# Resist heating: what if the base is not at the copper temperature?

A resist film of thickness $h$, heated uniformly at power density $g$ on an isothermal substrate, has the top-surface rise and slowest cooling time

$$
\Delta T_0=\frac{g h^2}{2k},\qquad \tau_0=\frac{4h^2}{\pi^2\kappa},\qquad \kappa=\frac{k}{c}.
$$

Here $k$ is the thermal conductivity of the resist, $c$ its heat capacity per volume and $\kappa$ its diffusivity. Both formulas assume that the bottom of the resist has the temperature of the metal below it. This page drops that assumption: a thermal contact of finite conductance lets the temperature jump between resist and copper.

The main result is that, to first order in the contact resistance, **both quantities grow by the same fraction**, $2k/(Gh)$, where $G$ is the contact conductance per area.

## Premises and conventions

The model keeps these premises throughout:

- Heat flows along the film normal. The coordinate $z$ runs from the resist base, $z=0$, to the free surface, $z=h$.
- No heat leaves through the free surface.
- $k$, $c$ and $G$ do not depend on temperature, and the contact stores no heat.
- The copper film stays at a fixed temperature $T_s$. The rise is $\theta=T-T_s$.

Inside the resist the heat equation is

$$
c\,\frac{\partial\theta}{\partial t}=k\,\frac{\partial^2\theta}{\partial z^2}+g,
\qquad \left.\frac{\partial\theta}{\partial z}\right|_{z=h}=0 .
$$

One more condition is needed, at the base. That is where the assumption enters.

## Where the assumption enters

In the steady state, all heat deposited above height $z$ must flow down through the plane at $z$. With the downward flux counted as positive,

$$
k\,\theta'(z)=g(h-z).
$$

Integration from the base gives

$$
\theta(z)=\theta(0)+\frac{g}{k}\left(hz-\frac{z^2}{2}\right).
$$

Up to here the contact has played no part. The isothermal result follows when we set $\theta(0)=0$ and read off the value at $z=h$.

For a finite contact conductance, the downward flux through the contact is $G$ times the temperature jump. Since the copper is at $\theta=0$, the jump equals $\theta(0)$, and the base condition becomes

$$
k\,\theta'(0)=G\,\theta(0).
$$

It is useful to write this as $\theta(0)=\ell\,\theta'(0)$ with

$$
\ell=\frac{k}{G},\qquad \varepsilon=\frac{\ell}{h}=\frac{k}{Gh}.
$$

The length $\ell$ has a geometric meaning: the tangent to the temperature profile at the base reaches zero at $z=-\ell$. It is also the thickness of resist that has the same thermal resistance as the contact. The number $\varepsilon$ compares the contact resistance $1/G$ with the film resistance $h/k$, and the isothermal base is the limit $\varepsilon\to0$.

## Correction to the steady rise

The whole deposited flux $gh$ crosses the contact, so $\theta(0)=gh/G$. The top-surface rise is therefore

$$
\Delta T=\frac{gh^2}{2k}+\frac{gh}{G}=\Delta T_0\,(1+2\varepsilon).
$$

Within the premises this holds for any $\varepsilon$; the series ends after the linear term. The factor 2 arises because all the heat crosses the contact, while heat deposited throughout the film crosses, on average, half of the film.

The added rise $gh/G$ does not contain $k$. It lifts the entire profile by the same amount and leaves the temperature differences inside the resist unchanged.

## Correction to the cooling time

Now switch the beam off, so $g=0$. A mode that satisfies the condition at the free surface is

$$
\theta(z,t)=A\cos\!\left[\mu\left(1-\frac zh\right)\right]e^{-t/\tau},
\qquad \tau=\frac{h^2}{\kappa\mu^2}.
$$

At the base its slope is $(\mu/h)A\sin\mu$ and its value is $A\cos\mu$, both times the decay factor. The contact condition then requires

$$
\varepsilon\,\mu\tan\mu=1 .
$$

On the interval $0<\mu<\pi/2$ the product $\mu\tan\mu$ rises continuously from zero to infinity. There is thus one root in this interval, and it belongs to the slowest mode. For $\varepsilon\to0$ it tends to $\pi/2$, which returns $\tau_0$. For any $\varepsilon>0$ it lies below $\pi/2$, so the contact lengthens the cooling time.

To find by how much, put $\mu=\pi/2-\delta$. Because $\tan\mu=1/\tan\delta$, the root condition becomes

$$
\tan\delta=\varepsilon\left(\frac{\pi}{2}-\delta\right).
$$

For small $\varepsilon$, $\delta$ is of order $\varepsilon$, and $\tan\delta=\delta+O(\varepsilon^3)$. Solving for $\delta$ gives

$$
\delta=\frac{\pi}{2}\,\frac{\varepsilon}{1+\varepsilon}+O(\varepsilon^3),
\qquad
\mu=\frac{\pi}{2}\,\frac{1}{1+\varepsilon}+O(\varepsilon^3).
$$

Inserting this root into $\tau$ yields

$$
\tau=\tau_0\left[(1+\varepsilon)^2+O(\varepsilon^3)\right]
=\tau_0\left[1+2\varepsilon+O(\varepsilon^2)\right].
$$

The first correction in absolute terms is

$$
\tau-\tau_0\simeq 2\varepsilon\tau_0=\frac{8}{\pi^2}\,\frac{ch}{G}.
$$

Again $k$ has cancelled. The quantity $ch/G$ is the heat capacity of the film per area divided by the contact conductance, that is, the discharge time of a film at uniform temperature through this contact.

The relative increase over the isothermal base is plotted against $\varepsilon$, which alone fixes it, for the steady rise and for the cooling time computed from the root. The two curves leave the origin together, then the cooling time pulls ahead: at $\varepsilon=1$ its increase is 2.33, against 2 for the rise.

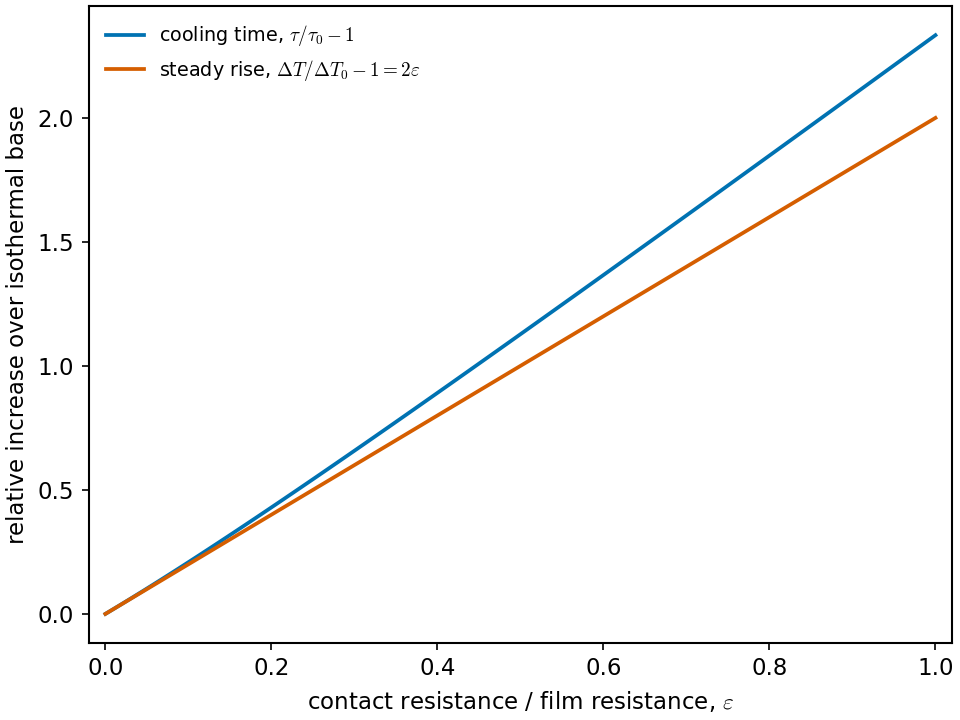

### A second route to the same factor

The first-order result can be obtained without solving for a root. Let $\varphi_0(z)=\sin(\pi z/2h)$ be the slowest mode on an isothermal base, with decay rate $\lambda_0=1/\tau_0$. Let $\varphi(z)$ be the slowest mode with the contact, with rate $\lambda=1/\tau$. They obey

$$
k\varphi_0''=-\lambda_0c\,\varphi_0,\qquad k\varphi''=-\lambda c\,\varphi .
$$

Multiply the second equation by $\varphi_0$, the first by $\varphi$, subtract and integrate over the film. Both slopes vanish at $z=h$, and $\varphi_0(0)=0$, so one boundary term survives:

$$
(\lambda_0-\lambda)\,c\int_0^h\varphi_0\varphi\,dz=k\,\varphi_0'(0)\,\varphi(0).
$$

The contact condition supplies $\varphi(0)=k\varphi'(0)/G$. To first order in $1/G$ we may then replace $\varphi$ by $\varphi_0$ in the integral and in the slope:

$$
\lambda_0-\lambda\simeq
\frac{\left[k\varphi_0'(0)\right]^2}{Gc\int_0^h\varphi_0^2\,dz}
=\frac{\pi^2k^2}{2Gch^3}=2\varepsilon\lambda_0 .
$$

The rate falls by the fraction $2\varepsilon$, so the time grows by the same fraction to this order. The shift depends on the square of the flux that the mode sends through the base.

## How large is it for our film?

Take a novolak resist film of 500 nm on copper, with a deposited power density of 10¹³ W/m³. The remaining inputs are assumed model parameters:

- resist conductivity $k$ = 0.2 W/(m K)
- resist heat capacity per volume $c$ = 1.5 × 10⁶ J/(m³ K)
- contact conductance $G$ = 5 × 10⁷ W/(m² K)

The numbers below are therefore results of this model, not measured properties of a particular resist or interface.

The equivalent resist thickness of the contact is $\ell$ = 4 nm, which gives $\varepsilon$ = 0.00800. The root of $\varepsilon\mu\tan\mu=1$ is $\mu$ = 1.5583. With this root, the two models compare as follows:

| Quantity | Isothermal base | Finite contact | Increase |
|---|---:|---:|---:|
| Steady top-surface rise (K) | 6.250 | 6.350 | 0.100 |
| Slowest cooling time (ns) | 759.9 | 772.1 | 12.2 |

The relative increase is 1.60 % for the rise and 1.61 % for the time. The first-order formula $8ch/(\pi^2G)$ gives a time increase of 12.2 ns.

The relative corrections do not depend on the beam power, because $g$ cancels from $\varepsilon$. They do depend on the assumed conductance. Keeping the film and its other parameters fixed, we get:

| Assumed $G$ (W/(m² K)) | First-order increase, $2\varepsilon$ (%) | Increase in $\tau$ from the root (%) |
|---:|---:|---:|
| 10⁷ | 8 | 8.15 |
| 5 × 10⁷ | 1.60 | 1.61 |
| 2 × 10⁸ | 0.400 | 0.400 |

## When the film gets thinner

The isothermal part of the rise scales as $h^2$, whereas the contact part scales as $h$. Their ratio, $2\ell/h$, therefore grows as the film is thinned. If the contact may add at most a fraction $p$ to the isothermal rise, the thickness must satisfy

$$
h\ge\frac{2\ell}{p}=\frac{2k}{pG}.
$$

For $p$ = 10 % and the main set of parameters, this limit is 80 nm.

## Separating film and contact

If you apply the isothermal formula to a rise that includes the contact, you infer an apparent conductivity

$$
k_{\rm app}=\frac{gh^2}{2\Delta T}=\frac{k}{1+2\varepsilon}.
$$

In our model this is 0.1969 W/(m K) instead of the input 0.2 W/(m K). Two film thicknesses remove the ambiguity, provided that $k$, $c$ and $G$ are the same for both. For the steady rise,

$$
\frac{\Delta T}{gh}=\frac{h}{2k}+\frac1G,
$$

so a straight line through the two points has slope $1/(2k)$ and intercept $1/G$. For cooling, the expansion above gives

$$
\sqrt{\tau}=\frac{2}{\pi\sqrt\kappa}\,(h+\ell)\left[1+O(\varepsilon^3)\right].
$$

A line of $\sqrt\tau$ against $h$ thus crosses zero near $h=-\ell$. For thicknesses $h_1<h_2$ and $r=\sqrt{\tau_1/\tau_2}$, the crossing gives

$$
\ell\simeq\frac{r h_2-h_1}{1-r}.
$$

As a check, the root condition for films of 250 nm and 500 nm gives cooling times of 196.1 ns and 772.1 ns. The two-thickness formula, evaluated with the unrounded times, returns $\ell$ = 4.00 nm, compared with 4 nm from $k/G$.